## Appendix: Limits and scaling of the power balance in a pre-pump plasma

### Premises and the law

A feed of $\mathrm{C_2F_6}$ (mole fraction $x$) and water vapour (fraction $1-x$) enters a tube of radius $R$, length $L$ and volume $V$ at the total rate $\dot N$, in molecules per second. A surface wave deposits the absorbed power $P$ in the gas. The premises are:

- The flow is plug flow in steady state. Gas density $n_g$ and electron temperature $T_e$ are uniform; $T_e$ is given as an energy.
- $\mathrm{C_2F_6}$ is lost by electron impact alone, with rate coefficient $k_d$, and does not re-form. The net reaction is $\mathrm{C_2F_6+3H_2O\to CO+CO_2+6HF}$, which requires $x\le 1/4$ for complete conversion.
- Ionization has the coefficient $k_{iz}$, referred to the total gas density. Electron-ion pairs are lost at the wall; attachment and volume recombination are left out. Each pair costs the total energy $\varepsilon_T$.
- The coefficients keep their values while the composition changes.

Four molecules become eight in the net reaction. At conversion $\eta$ the molecular flow is therefore $\dot N(1+\delta\eta)$, with $\delta=4x$, and the density of $\mathrm{C_2F_6}$ is $n_g x(1-\eta)/(1+\delta\eta)$. With $A$ the cross-section and $n_e$ the electron density averaged over it, a slice $dz$ obeys

$$x\dot N\,d\eta=k_d n_e\,\frac{n_g x(1-\eta)}{1+\delta\eta}\,A\,dz,\qquad dP=\varepsilon_T k_{iz}n_g n_e A\,dz .$$

Division removes $n_e$, $n_g$ and $A\,dz$. Define

$$\beta=\frac{\varepsilon_T k_{iz}}{k_d},\qquad y=\frac{P}{\beta\dot N}.$$

Integration from the inlet gives

$$(1+\delta)\ln\frac{1}{1-\eta}-\delta\eta=y. \tag{1}$$

For a dilute target, $\delta\to0$, this becomes the power-balance law

$$\ln\frac{1}{1-\eta}=\frac{k_d}{k_{iz}}\,\frac{P}{\varepsilon_T\dot N}. \tag{2}$$

The axial profile of $n_e$ has dropped out. A density that falls linearly along the wave's path gives the same conversion as a uniform one at equal absorbed power.

### Dimensional analysis

At fixed $T_e$ and $x$, the conversion could depend on $P,\dot N,\varepsilon_T,k_d,k_{iz},n_g$ and $V$. These seven quantities contain three independent dimensions (energy, length, time), so four groups remain:

$$\frac{P}{\varepsilon_T\dot N},\qquad \frac{k_d}{k_{iz}},\qquad n_gV,\qquad \frac{k_dn_g}{\dot N}.$$

The two balances eliminate the last two groups and join the first two into the product $y$. At a given composition, density and size act through $T_e$, which sets $\beta$. The quantity $\beta$ is an energy per molecule of total feed.

### Small and large power or flow

Power and flow enter as $P/\dot N$, so one expansion serves both.

**Small $y$ (low power, high flow).** Expanding (1) gives $y=\eta+(1+\delta)\eta^2/2+\dots$, and inversion gives

$$\eta=y-\frac{1+\delta}{2}\,y^2+O(y^3). \tag{3}$$

The destroyed flow $x\dot N\eta$ tends to $xP/\beta$ when $\dot N\to\infty$ at fixed $P$ and $\beta$. The energy spent per destroyed molecule is

$$W=\frac{P}{x\dot N\eta}=\frac{\beta}{x}\left[1+\frac{1+\delta}{2}\,y+O(y^2)\right].$$

**Large $y$ (high power, low flow).** Let $r=1-\eta$. Equation (1) becomes $r=r_0e^{\delta r/(1+\delta)}$, with

$$r_0=\exp\!\left(-\frac{y+\delta}{1+\delta}\right),\qquad r=r_0\left[1+\frac{\delta}{1+\delta}\,r_0+O(r_0^2)\right]. \tag{4}$$

Each further factor of ten in the residual costs the power $(1+\delta)\beta\dot N\ln 10$ in this limit.

**Crossover.** The leading forms $\eta=y$ and $\eta=1$ meet at $y=1$, that is at $P=\beta\dot N$. There the dilute law gives $\eta=1-1/e$.

### Small and large target fraction

For small $\delta$, writing (1) as $\ln(1/r)=(y+\delta\eta)/(1+\delta)$ and inserting the dilute conversion gives

$$\ln\frac1r=y-\delta\left(y-1+e^{-y}\right)+O(\delta^2). \tag{5}$$

The bracket is positive for $y>0$, so the added molecules lower the conversion. At large $y$, the leading residual $r_0$ exceeds the dilute value $e^{-y}$ by the factor $\exp[\delta(y-1)/(1+\delta)]$. This factor reaches $e$ at

$$y_\delta=2+\frac1\delta .$$

At the stoichiometric end, $x=1/4$ and $\delta=1$. The flow doubles at complete conversion, and the exponent at large $y$ is $(y+1)/2$ instead of $y$.

### Small and large electron temperature

Take the model coefficients $k_j=k_{j0}e^{-E_j/T_e}$ for ionization ($iz$), dissociation ($d$) and one lumped inelastic loss ($x$), with $E_x<E_d<E_{iz}$. The lumped loss includes the energy spent on dissociation. A pair carries $bT_e$ to the wall, where $b$ is a constant covering both electron and ion. Then

$$\varepsilon_T=E_{iz}+bT_e+\frac{k_x}{k_{iz}}E_x,$$

$$\beta=\frac{k_{i0}}{k_{d0}}(E_{iz}+bT_e)\,e^{-(E_{iz}-E_d)/T_e}+\frac{k_{x0}}{k_{d0}}E_x\,e^{(E_d-E_x)/T_e}. \tag{6}$$

**Low $T_e$.** The inelastic term leads:

$$\beta=\frac{k_{x0}}{k_{d0}}E_x e^{(E_d-E_x)/T_e}(1+\rho),\qquad \rho=\frac{k_{i0}(E_{iz}+bT_e)}{k_{x0}E_x}\,e^{-(E_{iz}-E_x)/T_e}. \tag{7}$$

**High $T_e$.** Expansion in $1/T_e$ gives

$$\beta=\frac{k_{i0}}{k_{d0}}\left[bT_e+E_{iz}-b(E_{iz}-E_d)\right]+\frac{k_{x0}}{k_{d0}}E_x+O(1/T_e). \tag{8}$$

**Crossover and optimum.** The two terms of (6) are equal at $\rho=1$. As a function of $s=1/T_e$, (6) is a sum of positive multiples of $e^{-as}$, $s^{-1}e^{-as}$ and $e^{a's}$ with $a,a'>0$. Each is strictly convex, and $\beta$ diverges at both ends, so there is one minimum. Setting the derivative to zero gives its position $T^*$:

$$\left[bT^{*2}+(E_{iz}+bT^*)(E_{iz}-E_d)\right]e^{-(E_{iz}-E_x)/T^*}=\frac{k_{x0}}{k_{i0}}E_x(E_d-E_x). \tag{9}$$

### Small and large pressure and radius

Let the pairs diffuse to the wall of a long tube, $L\gg R$, in the fundamental radial mode. The diffusion length is $\Lambda=R/j$, where $j=$ 2.405 is the first zero of $J_0$. The ion temperature is dropped against $T_e$, and the product $K=\mu_i n_g$ of ion mobility and gas density is constant. The ambipolar coefficient is then $KT_e/(en_g)$, with $e$ the elementary charge, and the pair balance reads

$$k_{iz}n_g=\frac{KT_e}{e\,n_g\Lambda^2}.$$

With $w=E_{iz}/T_e$ this is

$$we^{-w}=\frac1G,\qquad G=\frac{e\,k_{i0}(n_g\Lambda)^2}{KE_{iz}}. \tag{10}$$

Power is absent from (10), so $\beta$ stays fixed when $P$ changes. Density and size enter through $n_g\Lambda$. Changing $L$ at fixed $R$ changes $n_e$ but not $\eta$.

**Large $n_g\Lambda$.** On the branch $w>1$, iteration of $w=\ln G+\ln w$ with $\ell=\ln G$ gives

$$w=\ell+\ln\ell+\frac{\ln\ell}{\ell}+\dots \tag{11}$$

Since $e^w=wG$, the leading form of (7) becomes

$$\beta\simeq\frac{k_{x0}}{k_{d0}}E_x\,(wG)^q,\qquad q=\frac{E_d-E_x}{E_{iz}}. \tag{12}$$

From $w-\ln w=\ln G$, its logarithmic slope in $n_g\Lambda$ is $2qw/(w-1)$, which tends to $2q$. In this regime the power for a given conversion grows as a power of pressure times radius, with a logarithmic correction.

**Small $n_g\Lambda$.** The left side of (10) has its maximum $1/e$ (here $e$ is the base of natural logarithms) at $w=1$. The model has no steady solution for $G<e$. Just above this fold,

$$w=1+\sqrt{2(1-e/G)}+O(1-e/G). \tag{13}$$

On the chosen branch $T_e\le E_{iz}$, so the limit (8) describes $\beta$ as a function of $T_e$ and is not reached by lowering the pressure in this diffusion model.

### Numbers for a model tube

The operating conditions are a pressure of 20 Pa, a gas temperature of 500 K, $R=$ 2 cm, $L=$ 30 cm, $\dot N=$ 1.2 × 10²⁰ s⁻¹ and $x=$ 0.1. The gas density follows from the ideal-gas law. All coefficients in the next table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| $E_{iz},\,E_d,\,E_x$ | 13, 9, 5 eV |
| $k_{i0},\,k_{d0},\,k_{x0}$ | 5 × 10⁻¹⁴, 10⁻¹³, 5 × 10⁻¹⁴ m³/s |
| $b$ | 7 |
| $K$ | 5 × 10²¹ m⁻¹ V⁻¹ s⁻¹ |
| Ion-neutral cross-section $\sigma_i$ | 10⁻¹⁸ m² |

Equation (10) gives $G=$ 447, $w=$ 8.21 and $T_e=$ 1.58 eV; the three terms of (11) give $w=$ 8.21. The pair cost is $\varepsilon_T=$ 804 eV and the feed energy scale is $\beta=$ 32.2 eV. The correction in (7) is $\rho=$ 0.0309, so the tube works in the low-temperature regime. The crossover power $\beta\dot N$ is 619 W. With $\delta=$ 0.400, equation (1) yields:

| $P$ (W) | $y$ | $\eta$, dilute law (%) | $\eta$, equation (1) (%) | $W$ (eV) |
|---|---|---|---|---|
| 150 | 0.242 | 21.5 | 20.7 | 376 |
| 600 | 0.969 | 62.1 | 57.5 | 542 |
| 1500 | 2.42 | 91.1 | 86.2 | 906 |
| 3000 | 4.85 | 99.2 | 97.6 | 1600 |

At 1500 W the mean electron density is 7.81 × 10¹⁷ m⁻³. A conversion of 95 % requires 2360 W by (1) and 1850 W by the dilute law. The composition crossover lies at $y_\delta=$ 4.50.

The slope $2qw/(w-1)$ is 0.701. The two terms of $\beta$ are equal at $T_e=$ 3.85 eV, and the minimum lies at $T^*=$ 3.32 eV with $\beta=$ 13.8 eV. At fixed radius and gas temperature, the diffusion model places this minimum at 3.39 Pa and the fold at 1.56 Pa.

The diffusion premise requires $\Lambda$ to be much longer than the ion mean free path $\lambda_i=1/(n_g\sigma_i)$. The ratio $\Lambda/\lambda_i$ is 24.1 at the operating point, 4.08 at the minimum and 1.88 at the fold. The positions of the minimum and the fold in pressure are therefore extrapolations of the diffusion balance. The value of $T^*$ follows from (9) without that balance.

The feed energy scale $\beta$ from (6) is plotted against $T_e$ together with its two terms, with the coefficients $E_j$, $k_{j0}$ and $b$ held at their values in the table of assumed parameters. At the operating temperature of 1.58 eV the inelastic term almost coincides with $\beta$. The minimum at $T^*$ lies slightly below the temperature at which the two terms cross, and beyond the crossing the ionization and wall term is the larger one.

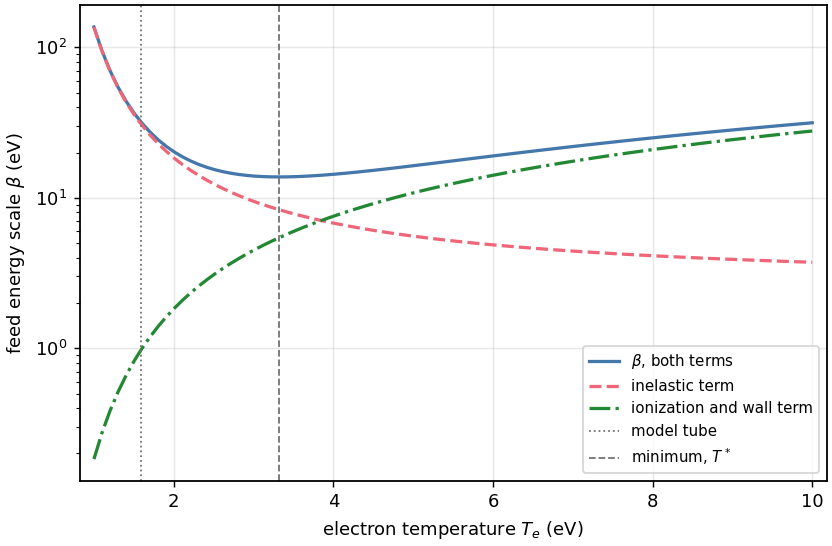

